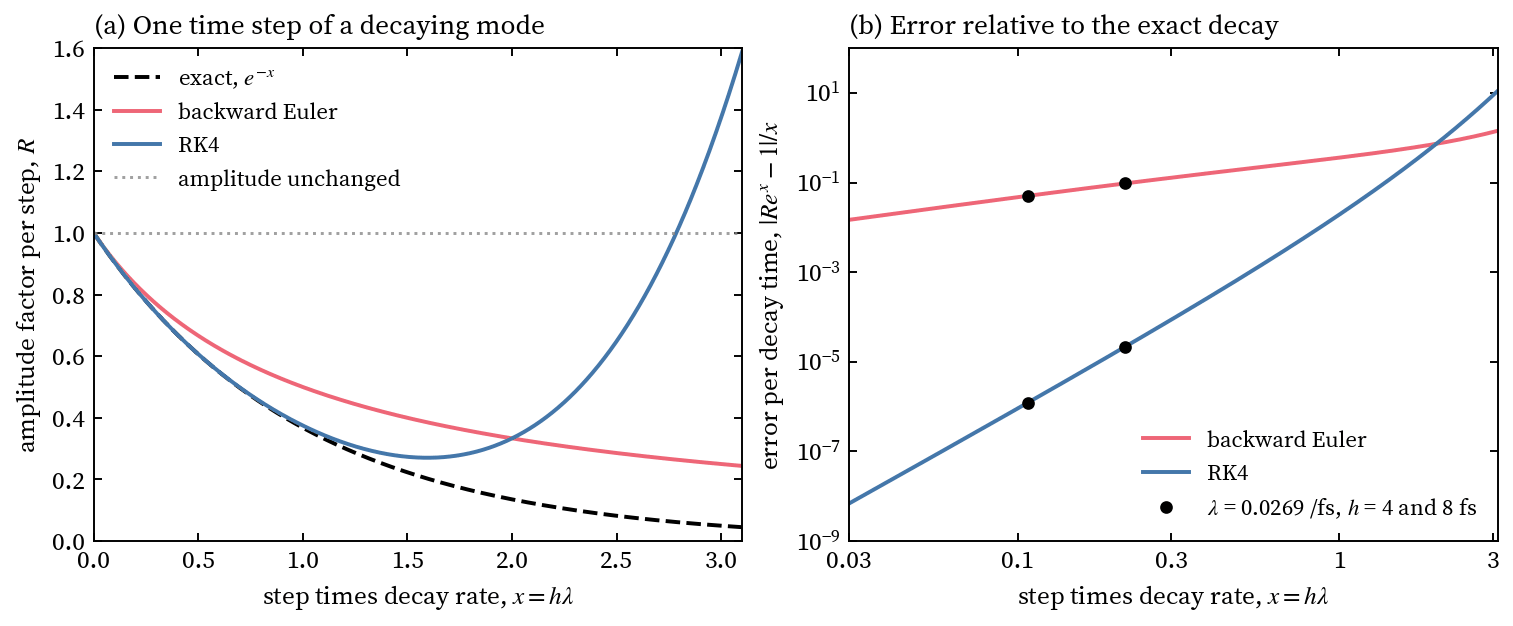

**Problem.** A model square-lattice metal with one optical phonon branch is described by coupled electron and phonon Boltzmann equations, linearized about equilibrium at 300 K. Energies are rounded to 20 meV bins so that collisions conserve the rounded energy. Each disturbance is then a sum of modes decaying as $e^{-\lambda t}$. The fastest has $\lambda_f = 0.0269$ /fs, and the slowest decays $\kappa = \lambda_f/\lambda_s = 84.7$ times more slowly.

The fast transient is over. You want to follow the slowest mode with a relative error of at most $\varepsilon = 1\,\%$ per decay time $1/\lambda_s$, while all faster modes stay damped. Which method allows the longer fixed step $h$: explicit RK4 or implicit backward Euler?

**Step 1. Get the error laws from panel (b).** Follow each curve from $x = 0.03$ to $x = 0.3$, one decade in $x = h\lambda$, and count the decades it climbs. The counts are close to the orders of the two methods. The black dots make the same test for the fastest mode: going from 8 to 4 fs roughly halves the salmon error, while the blue one falls by more than a factor of ten.

Expanding the amplitude factors $R$ supplies the prefactors for small $x$:

$$E_{\rm BE} \approx \frac{x}{2}, \qquad E_{\rm RK4} \approx \frac{x^4}{120}.$$

The left end of the salmon curve, near 0.015 at $x = 0.03$, confirms the first.

**Step 2. Find what limits each method.** One step $h$ acts on all modes at once, so the slowest and fastest modes sit at two places on the same curve, with $x_f = \kappa x_s$.

*Backward Euler* damps every decaying mode at any step length, so only the accuracy of the slow mode counts. Setting $x_s/2 = \varepsilon$ gives $x_s = 0.02$. With $\lambda_s = 0.0269/84.7 = 3.18\times10^{-4}$ /fs,

$$h_{\rm BE} = \frac{0.02}{3.18\times10^{-4}\ \text{/fs}} \approx 63\ \text{fs}.$$

*RK4* is limited by the fast mode. In panel (a), the blue curve must stay below the dotted line, but a step right at that intersection would leave the fast mode undamped. A safer choice is the point where the blue and salmon curves cross. Call its position $x_c$ and read it off. There RK4 removes two thirds of the fast amplitude per step, and every slower mode lies further left, where the blue curve is also well below 1 or follows the exact decay. Your reading gives

$$h_{\rm RK4} = \frac{x_c}{\lambda_f} \approx 74\ \text{fs}.$$

The slow mode then sits just beyond the left edge of panel (b), where the blue error is only a few times $10^{-9}$.

**Result.** The explicit method takes the longer step, although the rates differ by a factor of 85 and its step is set by a mode that no longer matters. Backward Euler is free of that restriction, but its first-order error forces it to take 50 steps per slow decay time. RK4 takes about 42.

Step counts are not yet costs. RK4 evaluates the collision term four times per step, about 169 times per slow decay time. Backward Euler is therefore cheaper only if one implicit solve costs less than about $169/50 \approx 3.4$ evaluations.

**Step 3. Turn the result into a rule.** Backward Euler has the longer step when $2\varepsilon/\lambda_s > x_c/\lambda_f$, or

$$\boxed{\;\varepsilon\,\kappa > \frac{x_c}{2}\;}$$

Put in your reading of $x_c$: the right-hand side is a very simple number. Stiffness alone does not decide the matter; it has to be multiplied by the error you can accept. For the case above, $\varepsilon\kappa = 0.85$, which falls just short.

The rule uses the small-$x$ form of the salmon curve, so it needs $x_s = 2\varepsilon$ to be well below 1.

**Your turn.** Cool the same model to 150 K. Now $\lambda_f = 0.0230$ /fs and $\kappa = 227$. Keep $\varepsilon = 1\,\%$. Which method has the longer step, and by what factor? At what tolerance would the two steps be equal?

**Answer.** Here $\varepsilon\kappa = 2.27$, so backward Euler wins. Its step is $0.02 \times 227/0.0230 \approx 197$ fs, against $x_c/0.0230 \approx 87$ fs for RK4, a factor of 2.3. The steps become equal at $\varepsilon = x_c/(2\kappa) \approx 0.44\,\%$; below that, RK4 has the longer step again.

Compute $\kappa$ for the equations you actually integrate. In this model, 30 phonon modes lie exactly halfway between two energy bins. The values above round them up; rounding them down changes $\kappa$ at 300 K from 84.7 to 297. At 1 % tolerance that alone reverses the first verdict, with the temperature unchanged. The slow rate is thus a property of the discretization here, not a converged property of the metal, but it is the rate that the integrator has to deal with.